# Worked problem: positron–hydrogen S-wave resonances below $n=2$

## Statement

A positron of mass $m$ interacts with a hydrogen atom at total orbital angular momentum $L=0$. The proton is fixed at the origin, annihilation is omitted, and the Hamiltonian is the nonrelativistic Coulomb one, so that the $s$ and $p$ states with $n=2$ are degenerate. Energies are measured from the $n=2$ threshold. Take $a_0$ = 0.05292 nm and $E_h=\hbar^2/(ma_0^2)$ = 27.21 eV, and adopt the following model.

- At positron distances $r>R$, the atom is restricted to its $n=2$ states and the interaction to its dipole term.
- The region $r<R$ connects to the open channels $e^++\mathrm{H}(1s)$ and $\mathrm{Ps}(1s)+p$, where Ps is positronium. It is represented by an energy-independent boundary condition on the attractive outer channel, with a phase $\delta$ and a loss probability $P$ per reflection, both defined below.
- The assumed parameters are $R$ = 15 $a_0$, $\delta$ = 0.5 rad and $P$ = 0.05.

(a) Find the attractive channel potential. (b) Derive the positions and widths of the resonances for binding energies small compared with $\hbar^2/(2mR^2)$. (c) Evaluate three successive members and compare them with the roots of the full boundary condition.

## Solution

### (a) The dipole channel

Let $\boldsymbol\rho$ be the electron position and $\gamma$ its angle with $\mathbf r$. The leading term of the positron–atom interaction for $r\gg\rho$ is

$$V=E_ha_0\left(\frac1r-\frac1{|\mathbf r-\boldsymbol\rho|}\right)\simeq-E_ha_0\,\frac{\rho\cos\gamma}{r^2}.$$

For $L=0$, the atomic $s$ state pairs with positron angular momentum $l=0$ and the $p$ state with $l=1$. With normalized angular factors,

$$\Psi=\frac{1}{4\pi r}\left[u_s(r)R_{20}(\rho)+u_p(r)R_{21}(\rho)\sqrt3\cos\gamma\right].$$

Writing $t=\rho/a_0$, we fix the signs by

$$R_{20}=\frac{(2-t)e^{-t/2}}{2\sqrt2\,a_0^{3/2}},\qquad R_{21}=\frac{t\,e^{-t/2}}{2\sqrt6\,a_0^{3/2}}.$$

The diagonal elements of $\rho\cos\gamma$ vanish by parity. The angular average of $\sqrt3\cos^2\gamma$ is $1/\sqrt3$, so the off-diagonal element is

$$\langle s|\rho\cos\gamma|p\rangle=\frac1{\sqrt3}\,\frac{a_0}{8\sqrt3}\int_0^\infty(2-t)\,t^4e^{-t}\,dt=-3a_0.$$

Hence $V_{sp}=3\hbar^2/(mr^2)$. This coupling has the same radial dependence as the centrifugal term $\hbar^2l(l+1)/(2mr^2)$, and $\mathbf u=(u_s,u_p)^T$ obeys

$$-\frac{\hbar^2}{2m}\mathbf u''+\frac{\hbar^2}{2mr^2}\Lambda\mathbf u=E\mathbf u,\qquad \Lambda=\begin{pmatrix}0&6\\6&2\end{pmatrix}.$$

Because both channels have the same threshold, the constant rotation that diagonalizes $\Lambda$ decouples them. The characteristic equation $\lambda(\lambda-2)=6^2$ gives $\lambda_\pm=1\pm\sqrt{1+6^2}$. The upper channel is repulsive. The lower one, with $\lambda_-$ = −5.083, has the potential

$$U(r)=-\frac{\hbar^2}{2m}\,\frac{\alpha^2+1/4}{r^2},\qquad \alpha=\sqrt{-\lambda_- -\tfrac14},\tag{1}$$

so that $\alpha$ = 2.198.

### (b) Positions and widths

At $E=0$ the solutions in the potential (1) are $\sqrt r\,(r/R)^{\pm i\alpha}$. Their radial currents $(\hbar/m)\,\mathrm{Im}(u^*u')=\pm\hbar\alpha/m$ identify them as outgoing and incoming waves. In the combination

$$u_0=\sqrt r\,\sin\left[\alpha\ln(r/R)+\theta\right],\qquad\theta=\delta+i\beta,$$

the ratio of outgoing to incoming current is $e^{-4\beta}$. This defines $\delta$ and the loss probability $P=1-e^{-4\beta}$. The boundary condition of the model is that $u$ has the logarithmic derivative of $u_0$ at $R$:

$$R\,\frac{u'(R)}{u(R)}=\frac12+\alpha\cot\theta.$$

With time dependence $e^{-iEt/\hbar}$, where $t$ now denotes time, a quasi-stationary state of binding energy $\varepsilon$ and width $\Gamma$ has

$$E=-\varepsilon-\frac i2\Gamma=-\frac{\hbar^2\kappa^2}{2m},\qquad\mathrm{Re}\,\kappa>0.$$

The radial equation becomes $u''+(\alpha^2+\tfrac14)u/r^2=\kappa^2u$. Its decaying solution is $u=\sqrt r\,K_{i\alpha}(\kappa r)$, with $K$ the modified Bessel function. For $x=\kappa R$ the boundary condition reads

$$\frac{xK_{i\alpha}'(x)}{K_{i\alpha}(x)}=\alpha\cot\theta.\tag{2}$$

For $|x|\ll1$, insert $I_{\pm i\alpha}(x)\simeq(x/2)^{\pm i\alpha}/\Gamma(1\pm i\alpha)$, where $\Gamma(z)$ is the gamma function, into $K_{i\alpha}=\pi(I_{-i\alpha}-I_{i\alpha})/(2i\sinh\pi\alpha)$. Using $|\Gamma(1+i\alpha)|^2=\pi\alpha/\sinh\pi\alpha$ gives

$$K_{i\alpha}(x)\simeq-\sqrt{\frac{\pi}{\alpha\sinh\pi\alpha}}\,\sin\left(\alpha\ln\frac x2-\varphi\right),\qquad\varphi=\arg\Gamma(1+i\alpha).$$

Equation (2) then requires $\alpha\ln(x/2)-\varphi=\theta-j\pi$ with integer $j$, that is,

$$\kappa_j=\frac2R\exp\frac{\delta+\varphi-j\pi+i\beta}{\alpha}.$$

For $0<\beta<\pi\alpha/4$ both the binding energy and the width are positive:

$$\varepsilon_j=q^{-j}A\cos\frac{2\beta}{\alpha},\qquad\Gamma_j=2q^{-j}A\sin\frac{2\beta}{\alpha},\tag{3}$$

$$A=\frac{2\hbar^2}{mR^2}\,e^{2(\delta+\varphi)/\alpha},\qquad q=e^{2\pi/\alpha}.$$

This is the Gailitis–Damburg series. Since $|\kappa_j|R\to0$ as $j$ grows, the model has infinitely many resonances accumulating at threshold. Binding energies and widths both fall from one member to the next by the factor $q$ = **17.43**, which is independent of $R$, $\delta$ and $P$.

### (c) Numbers

The data give $R$ = 0.794 nm, $2\hbar^2/(mR^2)$ = 241.9 meV, $\varphi$ = 0.2805 rad and $\beta=-\tfrac14\ln(1-P)$ = 0.01282. Therefore $A$ = 492.0 meV, and the members of the series (3) share the ratio $\Gamma_j/\varepsilon_j=2\tan(2\beta/\alpha)$ = 0.0233.

The first index with $|\kappa_j|R<1$ is $j=1$. The last two columns below come from solving Eq. (2) numerically at $\theta=\delta$, near $x=|\kappa_j|R$, and continuing $\ln x$ to $\theta=\delta+i\beta$ to second order in $\beta$. The continuation uses $d\ln x/d\theta=\alpha/(\alpha^2-x^2\sin^2\theta)$, which follows from Eq. (2) and Bessel's equation.

| $j$ | $\lvert\kappa_j\rvert R$ | $\varepsilon_j$, Eq. (3) (meV) | $\Gamma_j$, Eq. (3) (meV) | $\varepsilon_j$, Eq. (2) (meV) | $\Gamma_j$, Eq. (2) (meV) |
|---|---|---|---|---|---|
| 1 | 0.683 | 28.23 | 0.6587 | 29.07 | 0.6941 |
| 2 | 0.164 | 1.620 | 0.03779 | 1.622 | 0.03790 |
| 3 | 0.0392 | 0.09293 | 0.002168 | 0.09294 | 0.002169 |

The roots of Eq. (2) give $\varepsilon_1/\varepsilon_2$ = 17.92 and $\varepsilon_2/\varepsilon_3$ = 17.46, together with $\Gamma_1/\Gamma_2$ = 18.31 and $\Gamma_2/\Gamma_3$ = 17.48. Both ratios approach $q$ as $|\kappa_j|R$ decreases. The corresponding lifetimes $\hbar/\Gamma_j$ are 0.948 ps, 17.4 ps and 304 ps.

These energies and lifetimes belong to the model with its assumed inner region. The limiting ratio $q$ is fixed by the $s$–$p$ dipole element and the centrifugal term through the eigenvalue $\lambda_-$.

The ratios $\varepsilon_2/\varepsilon_3$ and $\Gamma_2/\Gamma_3$ stay close to $q$ = 17.43 when the roots of Eq. (2) are followed as functions of the phase $\delta$ at fixed $P$ = 0.05. The ratios involving the deepest member rise further above $q$ as $\delta$ increases, because $|\kappa_1|R$ grows and the small-$x$ form becomes less accurate. Over the range plotted, the widths depart from the series (3) more than the binding energies do.

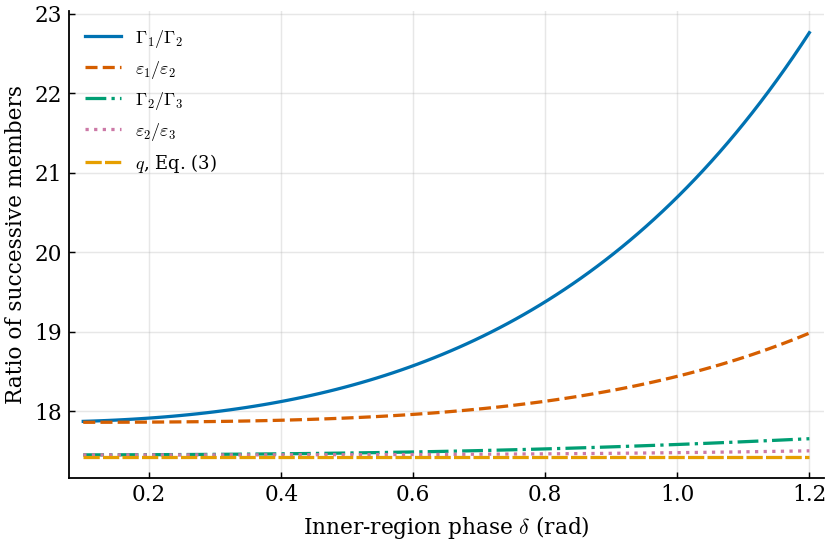

